# Temperature gradient at which thermomigration equals electromigration

## Statement

An atom sits in a solder joint at absolute temperature $T$, with electric current density $j$ and temperature gradient $dT/dx$. Under the premises below, the total driving force on the atom along $x$ is

$$F = Z^* e\rho j-\frac{Q^*}{T}\frac{dT}{dx}.$$

The first term is the electromigration force, the second the thermomigration force. Their magnitudes are equal when

$$\boxed{\left|\frac{dT}{dx}\right|=\frac{|Z^*|\,e\,\rho\,|j|\,T}{|Q^*|}}$$

The forces cancel when, in addition, the gradient has the right sign:

$$\frac{dT}{dx}=g_0\equiv\frac{Z^* e\rho jT}{Q^*}.$$

For $dT/dx=-g_0$ the magnitudes are again equal, but the forces point the same way and $F=2Z^*e\rho j$.

## Symbols and sign conventions

- $e>0$ is the elementary charge and $k$ is Boltzmann's constant. The current density $j$ is positive along $+x$.
- $Z^*$ is the effective charge number. For $Z^*<0$ the electromigration force points against $j$, along the electron flow.
- $\rho$ is the electrical resistivity at uniform temperature.
- $Q^*$ is the net heat of transport per atom, with vacancies in local equilibrium. For $Q^*>0$ the thermomigration force points toward the cold side.
- $J$ is the number flux of the mobile atoms relative to the crystal lattice.

## Premises

1. Transport runs along $x$, with scalar coefficients and no magnetic field. Local thermodynamic equilibrium holds, and fluxes are linear in their driving forces.
2. One atomic species moves, by exchange with vacancies. The other constituents are immobile and uniformly distributed.
3. The pressure is uniform. Vacancies are dilute, so the chemical potential $\mu_A$ of the mobile atoms is taken as independent of the vacancy fraction $c_v$.
4. Sources and sinks keep the vacancies in local equilibrium, $\mu_v=0$.
5. Entropy production is positive whenever any driving force is nonzero.
6. $Z^*$, $Q^*$ and $j$ are nonzero.

## Proof

### Step 1. Fluxes and their driving forces

An atom that moves one way exchanges places with a vacancy that moves the other way. The potential that belongs to $J$ is therefore $\mu=\mu_A-\mu_v$, with partial enthalpy $h$. Atoms are counted as neutral components, so the remaining electron flux $J_e$ gives the total charge current, $j=-eJ_e$. Let $\tilde\mu$ be the electrochemical potential of the electrons and $J_u$ the energy flux. Local equilibrium gives the entropy production per volume

$$\sigma=J_u\frac{d}{dx}\frac1T-J\frac{d}{dx}\frac{\mu}{T}-J_e\frac{d}{dx}\frac{\tilde\mu}{T}.$$

The Gibbs–Helmholtz relation, $\partial(\mu/T)/\partial T=-h/T^2$ at fixed pressure and composition, splits the second gradient:

$$T\frac{d}{dx}\frac{\mu}{T}=\left(\frac{d\mu}{dx}\right)_T-\frac hT\frac{dT}{dx}.$$

The subscript $T$ marks the part of the gradient that comes from composition and pressure. For the electrons the product rule gives

$$T\frac{d}{dx}\frac{\tilde\mu}{T}=\frac{d\tilde\mu}{dx}-\frac{\tilde\mu}{T}\frac{dT}{dx}.$$

Multiplying $\sigma$ by $T$ and collecting the terms in $dT/dx$ yields

$$T\sigma=JX_a+j\mathcal E+J_qX_q,$$

with the definitions

$$X_a=-\left(\frac{d\mu}{dx}\right)_T,\qquad \mathcal E=\frac1e\frac{d\tilde\mu}{dx},\qquad X_q=-\frac1T\frac{dT}{dx},$$

$$J_q=J_u-hJ-\tilde\mu J_e.$$

### Step 2. Linear laws at a prescribed current

By premise 1,

$$J=L_{aa}X_a+L_{ae}\mathcal E+L_{aq}X_q,$$

$$j=L_{ae}X_a+L_{ee}\mathcal E+L_{eq}X_q,$$

$$J_q=L_{aq}X_a+L_{eq}\mathcal E+L_{qq}X_q.$$

The coefficients are symmetric by Onsager's reciprocity theorem, which applies here because there is no magnetic field and the fluxes and forces are conjugate in $T\sigma$.

The current is the prescribed quantity, so the field $\mathcal E$ has to be eliminated. The second law gives

$$\mathcal E=\frac{j-L_{ae}X_a-L_{eq}X_q}{L_{ee}}.$$

Inserting this in the first law gives

$$J=\left(L_{aa}-\frac{L_{ae}^2}{L_{ee}}\right)X_a+\frac{L_{ae}}{L_{ee}}\,j+\left(L_{aq}-\frac{L_{ae}L_{eq}}{L_{ee}}\right)X_q.$$

Define

$$M=L_{aa}-\frac{L_{ae}^2}{L_{ee}},\qquad \rho=\frac1{L_{ee}},\qquad Z^*e=\frac{L_{ae}}{M},\qquad Q'=\frac1M\left(L_{aq}-\frac{L_{ae}L_{eq}}{L_{ee}}\right).$$

The atom flux becomes

$$J=M\left(X_a+Z^*e\rho j+Q'X_q\right).$$

Premise 5 makes the coefficient matrix positive definite. Hence $L_{ee}>0$ and $L_{aa}L_{ee}-L_{ae}^2>0$, and their ratio shows that $M>0$. The flux thus has the sign of the bracket and vanishes with it. The bracket is the total driving force $F$ per atom.

The thermoelectric field needs no separate term. At $X_a=0$ the expression for the field reads $\mathcal E=\rho j+S\,dT/dx$, with the Seebeck coefficient $S=L_{eq}/(TL_{ee})$. The action of the part $S\,dT/dx$ on the atoms is contained in $Q'$ through the product $L_{ae}L_{eq}$.

### Step 3. Meaning of the heat of transport

Set $X_q=0$ and $j=0$. Then $\mathcal E=-L_{ae}X_a/L_{ee}$, and the laws for $J$ and $J_q$ give

$$\frac{J_q}{J}=\frac{L_{aq}-L_{eq}L_{ae}/L_{ee}}{L_{aa}-L_{ae}^2/L_{ee}}=Q'.$$

So $Q'$ is the heat carried per migrating atom at uniform temperature and zero current. Reciprocity makes this the same quantity that multiplies $X_q$ in the atom flux.

### Step 4. Contribution of the vacancy gradient

Uniform composition and pressure, with premise 3, give $(d\mu_A/dx)_T=0$. The vacancies do contribute, because their equilibrium fraction changes with temperature. For dilute vacancies

$$\mu_v=g_v(T)+kT\ln c_v,$$

where $g_v$ is the free enthalpy of vacancy formation without the mixing term. Premise 4 sets $\mu_v=0$, so $\ln c_v=-g_v/(kT)$. With the formation enthalpy $h_v$, the Gibbs–Helmholtz relation $d(g_v/T)/dT=-h_v/T^2$ yields

$$\frac{d\ln c_v}{dx}=\frac{h_v}{kT^2}\frac{dT}{dx}.$$

Since $\mu=\mu_A-\mu_v$, the first driving force is

$$X_a=\left(\frac{d\mu_v}{dx}\right)_T=kT\frac{d\ln c_v}{dx}=\frac{h_v}{T}\frac{dT}{dx}.$$

### Step 5. Total force and balance

Inserting $X_a$ and $X_q$ in the bracket of Step 2 gives

$$F=Z^*e\rho j-\frac{Q'-h_v}{T}\frac{dT}{dx}.$$

With the net heat of transport $Q^*=Q'-h_v$ this is the force in the statement. Equality of the two magnitudes reads

$$|Z^*|e\rho|j|=\frac{|Q^*|}{T}\left|\frac{dT}{dx}\right|.$$

Multiplication by $T/|Q^*|$ gives the boxed result. Setting $F=0$ instead, with signs kept, gives $dT/dx=g_0$. The mobility factor $M$ has dropped out, so the balance does not depend on how fast the atoms diffuse. $\blacksquare$

## Consequences

### Force away from balance

Factoring out the electromigration force gives

$$F=Z^*e\rho j\left(1-\frac1{g_0}\frac{dT}{dx}\right).$$

The flux has the direction of the electromigration force when $(dT/dx)/g_0<1$, and the opposite direction when this ratio exceeds 1. For a given gradient, the current density of equal magnitudes is

$$|j|=\frac{|Q^*|}{|Z^*|e\rho T}\left|\frac{dT}{dx}\right|.$$

### Balance over a whole segment

Let $Z^*$ and $Q^*$ be constant between $x_1$ and $x_2$, where the temperatures are $T_1$ and $T_2$. Integration of $F$ gives

$$\int_{x_1}^{x_2}F\,dx=Z^*eV-Q^*\ln\frac{T_2}{T_1},\qquad V=\int_{x_1}^{x_2}\rho j\,dx.$$

The mean force on the segment is zero when $Z^*eV=Q^*\ln(T_2/T_1)$. For given end temperatures and given resistive voltage $V$, this condition is independent of the shape of the temperature profile between the ends.

### Local balance under Joule heating

Zero mean force does not imply zero force at each point. To show this, add these premises: $Z^*$, $Q^*$, $\rho$ and the thermal conductivity $\kappa>0$ are constant, $j$ is uniform, no heat leaves sideways, and the steady heat balance contains conduction and Joule heat alone. Then

$$\frac{d^2T}{dx^2}=-\frac{\rho j^2}{\kappa}.$$

Write $u=(1/T)\,dT/dx$, so that $F=Z^*e\rho j-Q^*u$. The quotient rule gives

$$\frac{du}{dx}=\frac1T\frac{d^2T}{dx^2}-u^2=-\frac{\rho j^2}{\kappa T}-u^2,$$

and therefore

$$\frac{dF}{dx}=Q^*\left(\frac{\rho j^2}{\kappa T}+u^2\right).$$

The bracket is positive, so $F$ is strictly monotonic in $x$ and vanishes at no more than one point. If the mean force on the segment is zero, continuity of $F$ requires a zero inside it, and there is then exactly one.

At this point $u=g_0/T$. Because $F=0$ there, the derivative of $M$ does not contribute to that of $J=MF$, and the net inflow of atoms per volume and time is

$$-\frac{dJ}{dx}=-MQ^*\left(\frac{\rho j^2}{\kappa T}+\frac{g_0^2}{T^2}\right).$$

For $Q^*>0$ this is negative: atoms leave the neighbourhood of the balance point on both sides. For $Q^*<0$ they gather there. A vanishing flux at the balance point thus coexists with a nonzero flux divergence.

## Numerical illustration

Consider a model of tin migrating in a tin–silver solder at 150 °C, that is $T=$ 423.15 K, with $j=$ 10⁴ A/cm² along $+x$. The transport parameters are assumed: $Z^*=$ −20, $\rho=$ 1.5 × 10⁻⁷ Ω m and $Q^*=$ 0.02 eV per atom. The results belong to this model.

The electromigration force is

$$F_{\mathrm{em}}=Z^*e\rho j,$$

which equals −3 eV/cm, or −4.81 × 10⁻¹⁷ N per atom. The negative sign means that it points along $-x$, with the electrons.

The gradient of equal magnitudes follows from the boxed formula:

$$\left|\frac{dT}{dx}\right|=\frac{|Z^*|e\rho|j|T}{|Q^*|}.$$

Its value is 6.35 × 10⁴ K/cm, or 6.35 K per micrometre.

For cancellation the signed gradient is $g_0=$ −6.35 × 10⁴ K/cm. The temperature must fall along $+x$, so that thermomigration drives the tin atoms toward the cold side at larger $x$, against the electromigration force.

The plot below shows the two forces and their sum against the temperature gradient, given in kelvin per micrometre, at 150 °C and $j=$ 10⁴ A/cm² with the transport parameters above. At $g_0$ the total force passes through zero. At $-g_0$ the two forces coincide, and the total is twice the electromigration force.

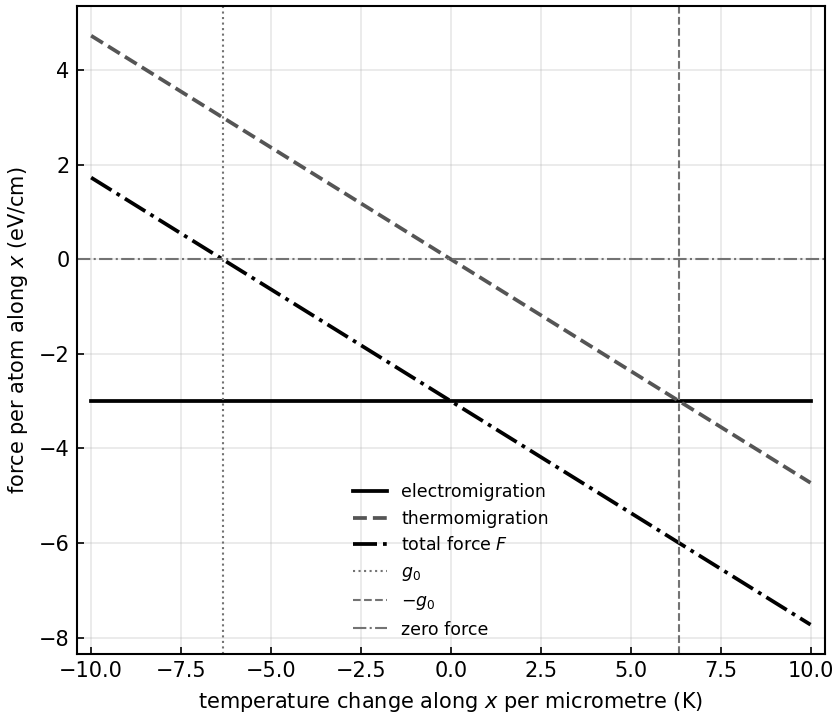

